Maximum size of a memoryless forbidden-transition code

The statement. A set of n-bit words in which no passage from one word to another makes two adjacent wires switch in opposite directions contains at most F(n+2) words. The Fibonacci numbers are fixed by F(0) = 0, F(1) = F(2) = 1 and F(m+1) = F(m) + F(m−1). The maximum is reached by the set of all words that avoid the pattern 01 at the first, third, fifth, … boundary between wires and avoid the pattern 10 at the boundaries in between.

Note 1. Beside "n-bit words": the conventions.

The n wires lie side by side in a single row and are numbered 1 to n. A word x = x₁x₂…xₙ gives their levels, with xₖ = 0 for ground and xₖ = 1 for the supply voltage V. Boundary k lies between wires k and k+1, so there are n−1 boundaries. The pattern of a word at boundary k is the ordered pair xₖxₖ₊₁, with the lower-numbered wire written first.

When the word x is followed by the word x′, wire k makes the step Δₖ = x′ₖ − xₖ, which is −1, 0 or +1. The transition is called forbidden if ΔₖΔₖ₊₁ = −1 at one boundary or more. Running the transition backwards changes the sign of every step and leaves these products unchanged. Being forbidden is therefore a property of a pair of words, whichever of them comes first.

Note 2. Beside "memoryless": why every pair counts.

A memoryless encoder assigns one fixed word to each data value, whatever was sent before, and different values receive different words. We assume that the data values may follow one another in any order. Any two words in use can then appear in succession, so every pair of them has to be free of forbidden transitions. From here on, a code means a set of n-bit words that contains no forbidden pair, and M(n) denotes the largest number of words in a code.

Note 3. Beside "opposite directions": what the restriction buys.

Take a lumped model. Each wire is one node with capacitance C to ground and coupling capacitance λC to each adjacent wire, where λ > 0. It is driven through a resistance R by an ideal source that steps from Vxₖ to Vx′ₖ at time t = 0, and the bus has settled before the step. For the voltage vₖ of an interior wire, Kirchhoff's current law reads

(Vx′ₖ − vₖ)/R = C dvₖ/dt + λC d(2vₖ − vₖ₋₁ − vₖ₊₁)/dt.   (1)

The stored energy is a sum of squares with positive coefficients, so the capacitance matrix is positive definite and all modes decay. Each vₖ thus tends to Vx′ₖ, having changed by VΔₖ in all. Integrating (1) from t = 0 to ∞ gives

∫(Vx′ₖ − vₖ) dt = RCV[Δₖ + λ(2Δₖ − Δₖ₋₁ − Δₖ₊₁)].

Define the delay τₖ of a switching wire as this area divided by the swing VΔₖ; this is the first-moment delay. A switching wire has 1/Δₖ = Δₖ, and therefore

τₖ = RC(1 + λpₖ), with pₖ = (1 − ΔₖΔₖ₋₁) + (1 − ΔₖΔₖ₊₁).   (2)

An end wire has one bracket in place of two. A neighbour contributes 0 to pₖ if it moves the same way, 1 if it stays still and 2 if it moves the opposite way. On an unrestricted bus with n ≥ 3 the worst delay is RC(1 + 4λ), reached when three adjacent wires go from the levels (0, 1, 0) to (1, 0, 1). Within a code no bracket equals 2, so no delay exceeds RC(1 + 2λ).

Note 4. Beside "avoid the pattern": from a rule on pairs to a rule on single words.

The product ΔₖΔₖ₊₁ equals −1 in two ways. Either wire k rises while wire k+1 falls, which takes the pattern 01 to 10, or wire k falls while wire k+1 rises, which takes 10 to 01. Two words thus form a forbidden pair if and only if there is a boundary at which one shows 01 and the other shows 10. It follows that a set is a code if and only if, at each boundary, at least one of these two patterns is absent from all its words.

Call a ban list s a choice of one pattern, 01 or 10, for each boundary. There are 2ⁿ⁻¹ such lists. Let W(s) be the set of all words that show the banned pattern at no boundary. Two facts follow from the criterion just found. First, every W(s) is a code, because one of the two patterns is absent at each boundary. Second, every code lies inside some W(s): at each boundary ban a pattern that the code does not use, taking either one if it uses neither. The first fact makes M(n) at least as large as every W(s), and the second makes it no larger than the largest. Hence

M(n) = the maximum, over all ban lists s, of the number of words in W(s).   (3)

Note 5. Beside "contains": counting the words of an arbitrary ban list.

Fix a ban list and build the words from wire 1 onwards. Among the strings x₁…xₖ that obey the bans at boundaries 1 to k−1, let a(k) end in 0 and b(k) end in 1, and put T(k) = a(k) + b(k). The size of W(s) is T(n). A single wire has no boundary, so a(1) = b(1) = 1.

Whether a new bit may be appended depends on the last bit of the string and on the ban at boundary k. If 01 is banned there, a 0 may follow any string, while a 1 must follow a 1:

a(k+1) = T(k), b(k+1) = b(k), T(k+1) = T(k) + b(k).   (4)

If 10 is banned there, a 1 may follow any string, while a 0 must follow a 0:

a(k+1) = a(k), b(k+1) = T(k), T(k+1) = T(k) + a(k).   (5)

Neither rule lowers a or b, so both counts stay at 1 or above. For every ban list, T(1) = 2 = F(3) and T(2) = 3 = F(4).

Note 6. Beside "Fibonacci": where the recurrence enters.

Take an interior wire k, with 2 ≤ k ≤ n−1, and compare the bans on its two sides. Suppose that boundary k−1 bans 01. Rule (4), applied to that boundary, gives a(k) = T(k−1), and so b(k) = T(k) − T(k−1). If boundary k bans 10, rule (5) adds a(k) to the total. If it bans 01 again, rule (4) adds b(k).

Suppose instead that boundary k−1 bans 10. Then b(k) = T(k−1) and a(k) = T(k) − T(k−1). A change of ban now adds b(k), and a repeat adds a(k). The amounts added are the same as before, so both suppositions lead to

T(k+1) = T(k) + T(k−1) if the two bans differ,   (6)

T(k+1) = 2T(k) − T(k−1) if the two bans agree.   (7)

For an alternating list, (6) holds at every interior wire. The totals then obey the Fibonacci recurrence and start from F(3) and F(4), so T(n) = F(n+2). With (3), this shows that M(n) ≥ F(n+2).

Note 7. Beside "at most": why no other list catches up.

It remains to exclude a list that accepts a loss at one wire and gains more at later wires. The right side of (6) exceeds the right side of (7) by 2T(k−1) − T(k). By (4) and (5), T(k) is T(k−1) plus one of the two counts a(k−1) and b(k−1). Since those counts add up to T(k−1), the excess equals the other count, which is at least 1. Every ban list therefore satisfies

T(k+1) ≤ T(k) + T(k−1),   (8)

with strict inequality at each wire whose two bans agree.

The right side of (8) increases with both earlier totals, so upper bounds on them may be inserted. If T(k−1) ≤ F(k+1) and T(k) ≤ F(k+2), then T(k+1) ≤ F(k+2) + F(k+1) = F(k+3). The bounds hold for T(1) and T(2), and induction gives T(n) ≤ F(n+2) for every list. Together with (3) and Note 6 this proves

M(n) = F(n+2).   (9)

The premises of (9) are two levels per wire, a single row with two free ends, a fixed word for each data value, and data in any order. The circuit model of Note 3 was not used in the count.

Note 8. Beside "the boundaries in between": the cases of equality and the price of a repeat.

If the bans agree at wire k, then T(k+1) < F(k+3), and (8) carries this strict inequality to every later total. A code of F(n+2) words must therefore fill the whole of W(s) for an alternating list. For n ≥ 2 there are two such lists, set by the ban at boundary 1. Their codes differ, since the word (0, 1, …, 1) belongs to one and not to the other. Complementing every bit exchanges 01 with 10 and turns each code into the other. We call the one that bans 01 at the odd boundaries the alternating code. For n = 3 its five words are (0, 0, 0), (0, 0, 1), (1, 0, 0), (1, 0, 1) and (1, 1, 1).

If the same pattern is banned at every boundary, (7) says that successive differences of T are equal. The first difference is T(2) − T(1) = 1, so T(n) = n + 1.

If the bans agree at a single interior wire j and differ at all the others, consider the deficit D(k) = F(k+2) − T(k). It vanishes up to k = j. By (7), D(j+1) = 2F(j+1) − F(j+2) = F(j+1) − F(j) = F(j−1). From there on (6) holds, so D obeys the Fibonacci recurrence with starting values 0 and F(j−1). This gives D(n) = F(j−1)F(n−j), and

T(n) = F(n+2) − F(j−1)F(n−j).   (10)

Note 9. Beside "is reached": an encoder that uses every word.

In a word of the alternating code, complement the odd-numbered bits: put yₖ = 1 − xₖ for odd k and yₖ = xₖ for even k. The banned 01 at an odd boundary becomes 11, and so does the banned 10 at an even boundary. The code thus corresponds one to one to the strings y with no two adjacent ones. Give each such string the value

N = y₁F(2) + y₂F(3) + … + yₙF(n+1).   (11)

Every integer from 0 to F(n+2) − 1 occurs once as a value. This is true for the empty string, whose value is 0, and for n = 1, where the values are 0 and 1. For n ≥ 2, assume it for the two preceding lengths. Strings with yₙ = 0 take the values of length n−1, from 0 to F(n+1) − 1. Strings with yₙ = 1 have yₙ₋₁ = 0 and take the values of length n−2 raised by F(n+1), which run from F(n+1) to F(n+1) + F(n) − 1 = F(n+2) − 1. The two ranges join without gap or overlap, which completes the induction.

The same split gives the encoder. Start with the data value N as the remainder and go from k = n down to 1. If the remainder is at least F(k+1), set yₖ = 1 and subtract F(k+1); otherwise set yₖ = 0. Then complement the odd-numbered bits. The decoder undoes the complement and evaluates (11). Neither operation refers to an earlier word.

Note 10. Beside "F(n+2) words": from words to bits per wire.

A power rᵐ with r ≠ 0 obeys the Fibonacci recurrence when r² = r + 1. The roots are φ = (1 + √5)/2 and ψ = (1 − √5)/2, and φ − ψ = √5. The combination of the two powers that matches F(0) = 0 and F(1) = 1 is

F(m) = (φᵐ − ψᵐ)/√5.   (12)

To send K data bits takes 2ᴷ distinct words, so the largest K is

K = ⌊log₂ F(n+2)⌋,   (13)

where ⌊ ⌋ means rounding down to a whole number. Taking φⁿ⁺² out of the bracket in (12) gives

log₂ F(n+2) = n log₂ φ + log₂(φ²/√5) + log₂[1 − (ψ/φ)ⁿ⁺²].   (14)

The second term is the constant 0.228. The third tends to zero as n grows, because ψ/φ has magnitude below 1. Rounding down removes less than one bit. Hence K/n tends to log₂ φ = 0.694 bit per wire.

Note 11. Comparison with full shielding.

Let n be even and at least 4. Full shielding holds the source of every even-numbered wire at 0 and leaves the odd-numbered wires free. It carries n/2 bits, or half a bit per wire. At an odd boundary the second wire is a shield, so 01 is absent. At an even boundary the first wire is a shield, so 10 is absent. The shielded words thus form a subset of the alternating code. The code gains its further words by letting an even-numbered wire carry a 1 whenever each of its neighbours carries a 1.

Both sets contain the transition in which wire 3 rises alone from the all-zero word, and for it p₃ = 2. Both therefore reach the bound of Note 3 and have the same worst delay, RC(1 + 2λ).

To weigh bits against delay, divide the number of data bits per word by the worst delay. Let G be this quotient relative to its value for the unrestricted bus with the same n, R, C and λ. For a scheme that carries K bits with worst delay RC(1 + 2λ),

G = (K/n)(1 + 4λ)/(1 + 2λ).   (15)

Full shielding has K/n = 1/2, so G = (1 + 4λ)/(2 + 4λ), which is below 1 for every λ. For K > n/2, the condition G > 1 reads K(1 + 4λ) > n(1 + 2λ), which rearranges to

λ > (n − K)/[4(K − n/2)].   (16)

Note 12. In numbers: a bus of 64 wires.

By (9) and (12), the largest code has F(66) = 2.78 × 10¹³ words. The base-2 logarithm of this number is 44.66, so by (13) the bus carries 44 data bits, or 0.6875 bit per wire. No memoryless code on these wires carries 45. A single repeated ban at wire 32 would leave the fraction 0.894 of the words, by (10), and the same ban at every boundary would leave 65 words.

Full shielding of the same bus gives 4.29 × 10⁹ words and 32 data bits. The code adds 12 bits, a gain of 37.5 percent. By (13), the 32 bits of the shielded bus fit on 46 coded wires and not on 45.

For the lumped model take an assumed coupling ratio λ = 2. The model's worst delay is 9 RC on the unrestricted bus and 5 RC with either the code or the shields. The assumed ratio lies above the threshold 0.417 set by (16). Equation (15) gives G = 0.90 for the 32 bits of the shielded bus and G = 1.24 for the 44 bits of the coded bus.

How strong must the coupling be before the shorter delay makes up for the lost bits? The plot shows G against λ on a bus of n = 64 wires, with K = 44 for the alternating code and K = 32 for full shielding. The code overtakes the unrestricted bus at λ = 0.417 and tends to G = 1.375 at strong coupling, whereas full shielding only approaches the unrestricted bus from below.

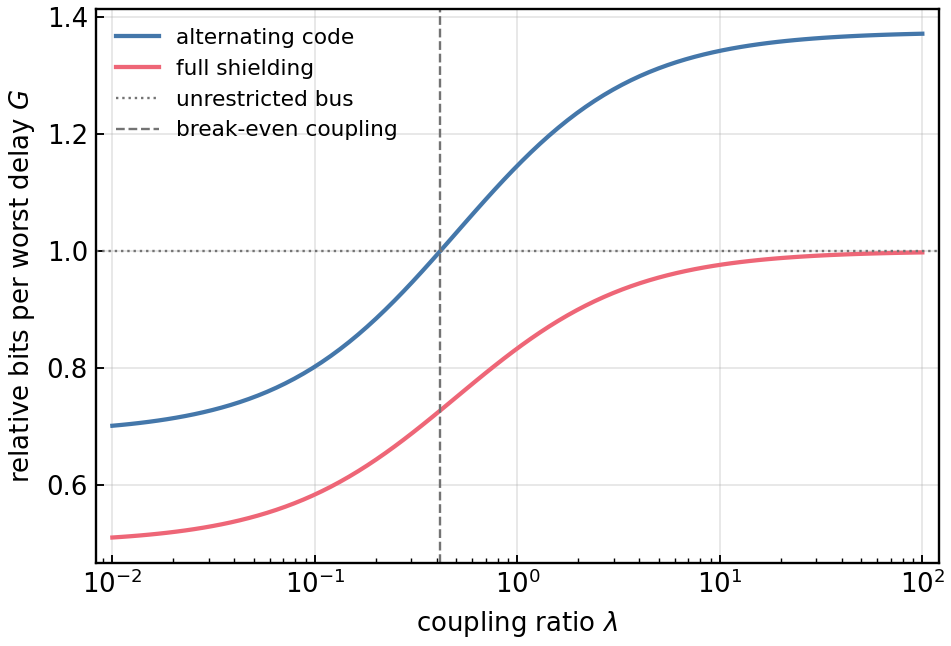

